## Growth lost by hydroxyl condensation during the purge

A metal precursor $\mathrm{ML}_n$ and water are supplied in turn to a growing oxide. Between the water pulse and the next metal pulse, surface hydroxyls can condense in pairs and leave as water. The metal pulse then meets fewer hydroxyls, and the metal uptake falls. The derivation has two parts: a rate law for the hydroxyls during the purge, and a ligand balance for the metal pulse.

### Premises and conventions

All coverages are numbers per unit area of surface. M denotes a metal atom of valence $n$, and L is a monovalent ligand whose hydrogen compound HL is a gas. One cycle consists of a water pulse, a purge of length $t$, a metal pulse and a second purge. The symbols are as follows.

| Symbol | Meaning |
|---|---|
| $c_0$ | hydroxyl coverage at the end of the water pulse |
| $c(t)$ | hydroxyl coverage after a purge of length $t$ |
| $\theta$ | ligand coverage at the end of the metal pulse |
| $m(t)$ | metal atoms taken up per area in one metal pulse |
| $k$ | rate constant of condensation events, in area per time |

The premises are:

1. The water pulse removes every ligand and sets the hydroxyl coverage to the same value $c_0$ in each cycle.
2. During the following purge, hydroxyls are lost by pairwise condensation and by no other process. The number of condensation events per area and time is $kc^2$, with constant $k$. The water formed is swept away and does not react with the surface again.
3. In the metal pulse, every remaining hydroxyl gives its hydrogen to a ligand, and the HL formed leaves for good. Condensation during this pulse is excluded.
4. The metal pulse ends at a saturated ligand coverage $\theta$ that does not depend on $c$. No metal atom leaves the surface.

By premise 3 no hydroxyls are present in the second purge. Condensation therefore acts in the purge after water, and $t$ denotes the length of that purge.

### The hydroxyl coverage during the purge

A condensation event turns two hydroxyls into one oxygen bridge and one water molecule:

$$
2\,\mathrm{M{-}OH}\;\longrightarrow\;\mathrm{M{-}O{-}M}+\mathrm{H_2O(g)} .
$$

Events occur at the rate $kc^2$ per area, and each removes two hydroxyls. Hence

$$
\frac{dc}{dt}=-2kc^2,\qquad c(0)=c_0 .
$$

The factor 2 belongs to the convention that $k$ counts events. If a rate constant $k'$ is instead defined by $dc/dt=-k'c^2$, then $k'=2k$, and $2k$ is to be replaced by $k'$ in every formula below.

For $c_0>0$ the variables can be separated. Integration from the start of the purge to time $t$ gives

$$
\int_{c_0}^{c(t)}\frac{du}{u^2}=-2k\int_0^t ds .
$$

The left side is $1/c_0-1/c(t)$, and the right side is $-2kt$. Therefore

$$
\frac{1}{c(t)}=\frac{1}{c_0}+2kt,
\qquad
c(t)=\frac{c_0}{1+2kc_0t} .
$$

The reciprocal coverage grows linearly in time. It is convenient to introduce the dimensionless purge length

$$
x=2kc_0t ,
$$

so that $c=c_0/(1+x)$. Half of the hydroxyls are gone when $x=1$, that is, after the time

$$
t_{1/2}=\frac{1}{2kc_0} .
$$

This half-time depends on the initial coverage: doubling $c_0$ halves it, because the event rate is quadratic in the coverage.

The number of hydroxyls lost per area is

$$
c_0-c(t)=c_0\left(1-\frac{1}{1+x}\right)=\frac{c_0x}{1+x}
=\frac{2kc_0^2t}{1+2kc_0t} .
$$

The amount of water released per area, $W$, is the time integral of the event rate:

$$
W(t)=\int_0^t kc(s)^2\,ds=\frac{c_0-c(t)}{2} .
$$

The second equality follows from $kc^2=-\tfrac12\,dc/ds$. It states again that each water molecule carries away the hydrogen of two hydroxyls.

### The ligand balance of the metal pulse

A precursor molecule may react with no hydroxyl, with one, or with several. Let $a_j$ be the number of molecules per area that react with $j$ hydroxyls, where $j=0,1,\dots,n$. Such a molecule releases $j$ molecules of HL and leaves $n-j$ ligands on the surface:

$$
j\,\mathrm{M{-}OH}+\mathrm{ML}_n\;\longrightarrow\;
(\mathrm{M{-}O{-}})_j\,\mathrm{ML}_{n-j}+j\,\mathrm{HL(g)} .
$$

The case $j=0$ stands for attachment at oxygen bridges without release of HL. A ligand may also move from one metal atom to a neighbour, which changes none of the totals.

Three sums describe the pulse. The metal uptake is

$$
m=\sum_{j=0}^{n}a_j .
$$

By premise 3 all hydroxyls present at the start of the pulse are consumed, so

$$
\sum_{j=0}^{n}j\,a_j=c .
$$

By premise 1 no ligands were on the surface beforehand. The ligands found at the end were all brought by this pulse, so

$$
\sum_{j=0}^{n}(n-j)\,a_j=\theta .
$$

Adding the last two sums cancels the terms in $j$:

$$
\theta+c=\sum_{j=0}^{n}n\,a_j=nm .
$$

Hence

$$
m=\frac{\theta+c}{n} .
$$

The individual $a_j$ have dropped out. The uptake follows from the two totals $\theta$ and $c$, whatever the division among the reaction paths. In words, each precursor molecule brings $n$ ligands, and each of these either stays on the surface or leaves with the hydrogen of one hydroxyl.

### The lost uptake

The reference is a purge of zero length, for which $c=c_0$ and

$$
m_0=\frac{\theta+c_0}{n} .
$$

After a purge of length $t$ the uptake is $m(t)=[\theta+c(t)]/n$. By premise 4 the same $\theta$ stands in both expressions and cancels in their difference:

$$
\Delta m(t)=m_0-m(t)=\frac{c_0-c(t)}{n} .
$$

Inserting the hydroxyl loss gives the result:

$$
\boxed{\;\Delta m(t)=\frac{1}{n}\,\frac{2kc_0^2t}{1+2kc_0t}\;}
$$

The factor $1/n$ can be read directly from the ligand balance. One missing hydroxyl means that one ligand fewer can leave as HL. Since the surface holds the same number of ligands at saturation, the pulse must bring one ligand fewer in total, which is $1/n$ of a precursor molecule.

This factor depends on premise 4. Suppose instead that each metal atom consumed a fixed mean number $q$ of hydroxyls, with $0<q<n$. The uptake would then be $c/q$, and the loss $(c_0-c)/q$ would exceed $(c_0-c)/n$. The ligand coverage would be $(n-q)c/q$ and would fall in proportion to $c$, contrary to premise 4. With fixed $\theta$, the mean number of hydroxyls consumed per metal atom adjusts itself:

$$
\frac{c}{m}=\frac{nc}{\theta+c},
\qquad
\frac{\theta}{m}=\frac{n\theta}{\theta+c} .
$$

As $c$ falls, the first ratio decreases and the second increases, for $\theta>0$. A longer purge thus leaves fewer metal atoms, each with more ligands on average.

### Oxygen balance over a full cycle

The lost metal must be matched by lost oxygen if the film is to keep its composition. This can be checked from the same premises.

At the start of the water pulse the surface carries $\theta$ ligands and no hydroxyls. Each ligand is exchanged by the reaction

$$
\mathrm{M{-}L}+\mathrm{H_2O}\;\longrightarrow\;\mathrm{M{-}OH}+\mathrm{HL(g)} ,
$$

which produces $\theta$ hydroxyls and adds $\theta$ oxygen atoms per area. The coverage $c_0$ need not equal $\theta$. Let the difference be made up by water that reacts with oxygen bridges,

$$
\mathrm{M{-}O{-}M}+\mathrm{H_2O}\;\longrightarrow\;2\,\mathrm{M{-}OH} ,
$$

with a net number $w$ of such reactions per area. A negative $w$ means net condensation during the water pulse. The hydroxyl count requires

$$
c_0=\theta+2w,\qquad w=\frac{c_0-\theta}{2} .
$$

The water pulse therefore adds $\theta+w$ oxygen atoms per area. The purge removes $W=(c_0-c)/2$, and the metal pulse moves no oxygen to or from the gas. The net gain in one cycle is

$$
\theta+\frac{c_0-\theta}{2}-\frac{c_0-c}{2}
=\frac{\theta+c}{2}=\frac{n}{2}\,m .
$$

For every purge length, each metal atom is accompanied by $n/2$ oxygen atoms, so the material added per cycle is $\mathrm{MO}_{n/2}$. Condensation reduces the amount of oxide and leaves its composition unchanged.

The same balance links the lost metal to the water released in the purge:

$$
\Delta m=\frac{2W}{n} .
$$

For $n=4$, two released water molecules correspond to one lost metal atom. They carry off the two oxygen atoms that one formula unit $\mathrm{MO_2}$ would have contained.

### Dependence on the purge length

In terms of $x$, the loss is

$$
\Delta m=\frac{c_0}{n}\,\frac{x}{1+x} .
$$

**Short purge.** The derivative with respect to time is

$$
\frac{d\,\Delta m}{dt}=-\frac1n\frac{dc}{dt}=\frac{2k}{n}\,c(t)^2 .
$$

At $t=0$ it equals $2kc_0^2/n$. The tangent at the origin is therefore

$$
\Delta m_{\mathrm{lin}}=\frac{2kc_0^2t}{n}=\frac{c_0x}{n} .
$$

Its ratio to the full result is $\Delta m_{\mathrm{lin}}/\Delta m=1+x$. The tangent overestimates the loss by the relative amount $x$, because it keeps the event rate at its initial value while the hydroxyls are being used up.

**Long purge.** As $t\to\infty$, $x/(1+x)\to1$, and

$$
\Delta m\to\frac{c_0}{n},\qquad m\to\frac{\theta}{n} .
$$

The loss approaches this bound from below. The remaining uptake $\theta/n$ is that of molecules which keep all their ligands at the surface, since no hydroxyls are left to release HL.

**Relative loss.** Division by $m_0$ gives

$$
\frac{\Delta m}{m_0}=\frac{c_0}{\theta+c_0}\,\frac{x}{1+x} .
$$

The second factor is the fraction of hydroxyls that condense. The first is the share of the supplied ligands that would leave as HL after a purge of zero length. For $\theta>0$ the relative loss of growth is thus smaller than the relative loss of hydroxyls.

**Purge length for a given loss.** Let $f=x/(1+x)$ be the condensed fraction, with $0\le f<1$. Solving for $x$ gives $x=f/(1-f)$, and hence

$$
t=\frac{1}{2kc_0}\,\frac{f}{1-f},\qquad f=\frac{n\,\Delta m}{c_0} .
$$

A permitted loss $\Delta m<c_0/n$ thereby sets the longest permitted purge.

**Linear form.** For $t>0$, the reciprocal of the result is

$$
\frac{1}{\Delta m}=\frac{n}{c_0}+\frac{n}{2kc_0^2}\,\frac1t .
$$

A plot of $1/\Delta m$ against $1/t$ is a straight line with intercept $b=n/c_0$ and slope $g=n/(2kc_0^2)$. With $n$ known, these two values give $c_0=n/b$ and $k=b^2/(2ng)$.

### Temperature dependence through the rate constant

Let the rate constant follow the Arrhenius law

$$
k(T)=A\,e^{-E/(k_{\mathrm B}T)} ,
$$

with constant prefactor $A$ and activation energy $E$, and let $c_0$ and $\theta$ be held fixed as $T$ changes. At fixed $t$, $x$ is proportional to $k$, so

$$
\frac{d\ln x}{dT}=\frac{E}{k_{\mathrm B}T^2} .
$$

From $\ln\Delta m=\ln(c_0/n)+\ln x-\ln(1+x)$ it follows that

$$
\frac{d\ln\Delta m}{d\ln x}=1-\frac{x}{1+x}=\frac{1}{1+x} .
$$

The chain rule then gives

$$
\frac{d\ln\Delta m}{dT}=\frac{E}{k_{\mathrm B}T^2}\,\frac{1}{1+x} .
$$

The factor $1/(1+x)$ is the fraction of hydroxyls that survive. It lowers the temperature sensitivity of the loss below that of the rate constant.

### From uptake to thickness

Let $\rho_{\mathrm M}$ be the number of metal atoms per volume of film, taken to be independent of the purge length. A layer containing $m$ metal atoms per area has the thickness $h=m/\rho_{\mathrm M}$. The growth per cycle therefore falls by

$$
\Delta h=\frac{\Delta m}{\rho_{\mathrm M}} .
$$

Since $c_0$ is restored in every cycle, the same thickness is lost each time. After $N$ cycles with equal purges the film is thinner by $N\,\Delta h$ than with purges of zero length.

### Numerical illustration: a model of zirconia growth from ZrCl₄

Consider a model process with $\mathrm{ZrCl_4}$ and water at 400 °C and a purge of 5 s after the water pulse. The precursor has $n=4$ ligands, and HL is HCl. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Initial hydroxyl coverage $c_0$ | 4 nm⁻² |
| Saturated chlorine coverage $\theta$ | 6 nm⁻² |
| Prefactor $A$ | 10¹² nm² s⁻¹ |
| Activation energy $E$ | 1.9 eV |
| Metal density of the film $\rho_{\mathrm M}$ | 28 nm⁻³ |

The results are those of the model with these parameters.

The absolute temperature is 673.15 K, and the Arrhenius law gives $k=$ 0.00596 nm² s⁻¹. The dimensionless purge length is

$x=2kc_0t=$ 0.238.

The hydroxyl coverage falls from 4 nm⁻² to $c_0/(1+x)=$ 3.23 nm⁻². The half-time $1/(2kc_0)$ is 21.0 s.

The uptake after a purge of zero length is $m_0=(\theta+c_0)/4=$ 2.50 nm⁻². The loss is

$\Delta m=\dfrac{c_0}{4}\,\dfrac{x}{1+x}=$ 0.192 nm⁻²,

which leaves an uptake of 2.31 zirconium atoms per nm². The condensed fraction of the hydroxyls is 19.2 %, while the relative loss of growth is 7.70 %.

The growth per cycle falls from 0.0893 nm to 0.0824 nm, a loss of 0.00687 nm per cycle. The mean number of chlorine atoms left per zirconium atom at the end of the metal pulse rises from 2.40 to 2.60.

The tangent formula $2kc_0^2t/n$ would give a loss of 0.238 nm⁻², which is too large by the relative amount $x$, or 23.8 %. At fixed $c_0$ and $\theta$, the logarithmic temperature derivative of the loss is 0.0393 K⁻¹.

The purge length $t$ is varied in the figure, which shows the loss $\Delta m$ on logarithmic axes at 400 °C, with $c_0=$ 4 nm⁻² and $n=4$ held fixed. For short purges the full result follows the tangent formula, and for long ones it approaches the bound $c_0/n$ from below. The two limiting lines cross at the half-time of 21.0 s, where the actual loss is half of the bound.

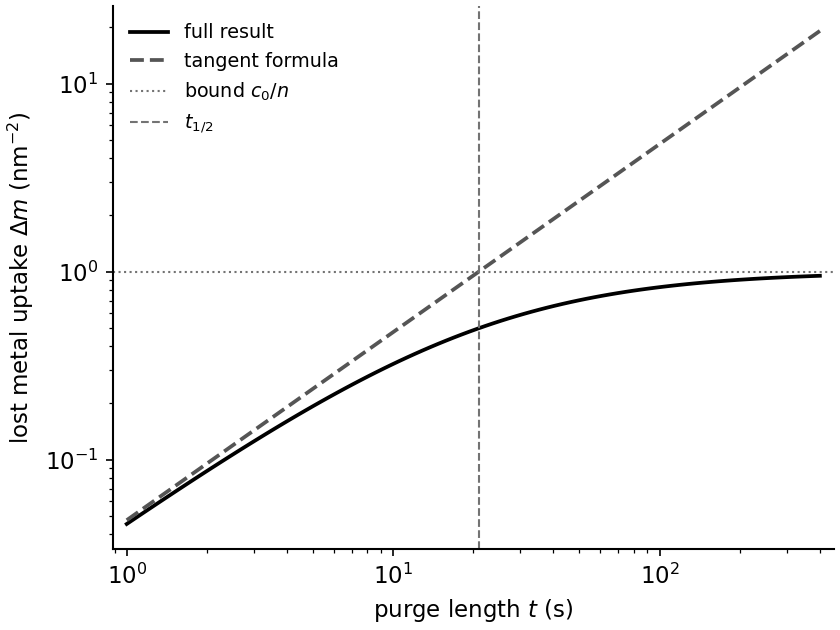

